# Star-graph expansion: diluting the diamond lattice

**Model.** Spins $s_i=\pm1$ in zero field have energy $-J\sum s_is_j$ over occupied nearest-neighbour bonds, with $J>0$. Each bond is independently occupied with probability $p$ (quenched). Put $v=\tanh(J/kT)$, $u=pv$ and $C_{ij}=\overline{\langle s_is_j\rangle}$, the bar averaging over occupations. For a graph of $N$ sites define

$$W=\sum_{ij}(C^{-1})_{ij}-N.$$

On a periodic lattice of equivalent sites each row of $C$ sums to $kT\chi$ (susceptibility per site, unit moments), so $1/(kT\chi)=1+W/N$.

**Additivity.** Let two graphs share just one site $a$, an articulation point. Spins measured relative to $s_a$ are independent between the parts, so $C_{ij}=C_{ia}C_{aj}$ across it. If $C^{(n)}x^{(n)}=\mathbf 1$ in part $n$, then $x=x^{(1)}+x^{(2)}-e_a$ solves $Cx=\mathbf 1$ (vectors padded with zeros, $e_a$ the unit vector at $a$). The element sum $\sum_ix_i$ and $N$ both add with a deficit of one. Hence $W$ is additive, as it is over disconnected parts.

**Stars.** Write $W(G)=\sum_{g\subseteq G}w(g)$ over bond subsets. By inclusion–exclusion, additivity cancels $w(g)$ unless $g$ is a star: connected, without articulation point. One bond has $w=2/(1+u)-2$. With coordination number $q$ and $n_g$ copies of $g$ per site, the high-temperature expansion is

$$\frac1{kT\chi}=1-\frac{qu}{1+u}+\sum_{\text{stars with cycles}}n_g\,w(g).$$

Dropping the cycles gives the Bethe result, with its zero at $u=1/(q-1)$.

**Hexagons.** Diamond has $q=4$. Its shortest cycles follow three distinct bond vectors in the order $b_1,-b_2,b_3,-b_1,b_2,-b_3$. The $4\cdot3\cdot2$ choices, divided by six starting sites and two directions, give $n_6=2$.

On an intact hexagon, sites $r$ steps apart have correlation $c_r=(v^r+v^{6-r})/(1+v^6)$. On a broken one, an intact arc of length $l$ contributes $v^l$. The average is $u^r+u^{6-r}-u^6c_r$. Sum over $r=0,\dots,5$, invert, and subtract the six bond weights from $W$:

$$w_6=\frac6{A-u^6(A+B)}-\frac6A,$$

$$A=\frac{1+u}{1-u},\qquad B=\sum_{r=0}^5c_r=\frac{(1+v)(1-v^6)}{(1-v)(1+v^6)}.$$

**Question.** Truncate after hexagons and define the transition temperature $T^*$ of this approximation by

$$1-\frac{4u}{1+u}+2w_6=0,\qquad \tfrac13<u<\tfrac25.\tag{1}$$

How does $T^*$ respond when $p$ falls from 1 to 0.9, 0.7 and 0.5?

**Reasoning.** Bonds alone give $kT_B/J=1/\operatorname{artanh}[1/(3p)]$ for $p>1/3$. Since artanh is convex here, $T_B$ falls faster than in proportion to $p$. At $p=1$, $d\ln T_B/d\ln p=3/(4\ln2)$, or 1.08.

Hexagons have $w_6>0$ and push the zero to larger $u$, hence lower temperature. At $u=1/3$, $A=2$ and the bond term has slope $-9/4$. To first order in the hexagon term $u^6(A+B)$,

$$u^*\approx\frac13+\frac{4(2+B)}{3^7},\qquad B\text{ taken at }v=\frac1{3p}.\tag{2}$$

For $1\le r\le5$, $c_r=\tanh(\operatorname{artanh}v^r+\operatorname{artanh}v^{6-r})$ grows with $v$, so $B$ does too. Dilution therefore enlarges the shift. Prediction: the fractional drop exceeds Bethe's, which exceeds $1-p$.

**Calculation.** Solve (1) numerically and use $kT^*/J=1/\operatorname{artanh}(u^*/p)$. Each temperature change refers to $p=1$ in the same approximation.

| $p$ | $u^*$ from (1) | $kT^*/J$ | Change, Bethe (%) | Change from (2) (%) | Change from (1) (%) |
|---|---|---|---|---|---|
| 1 | 0.3417 | 2.809 | 0 | 0 | 0 |
| 0.9 | 0.3422 | 2.498 | -10.87 | -11.01 | -11.05 |
| 0.7 | 0.3437 | 1.861 | -33.10 | -33.58 | -33.75 |
| 0.5 | 0.3480 | 1.163 | -56.93 | -58.09 | -58.57 |

The predicted ordering holds for all three dilutions. Estimate (2) understates each drop by less than one percentage point.

The percentage change in transition temperature is plotted against $p$ for (1), estimate (2) and the Bethe result, each referred to its own value at $p=1$, together with the straight line for a temperature proportional to $p$. All three fall below that line, and bonds alone account for most of the gap. The hexagons add a small further drop that widens with dilution, and (2) captures most of it.

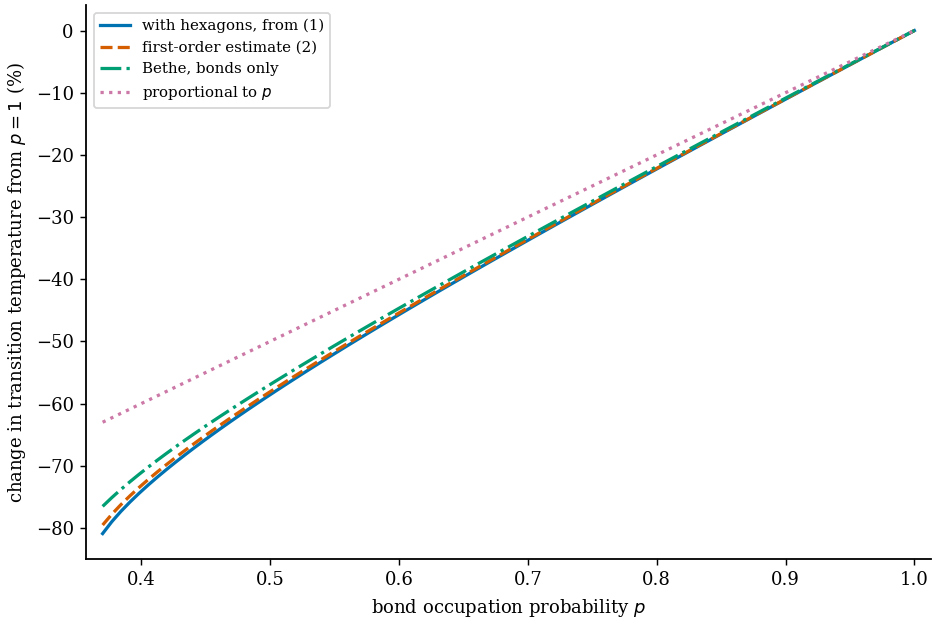

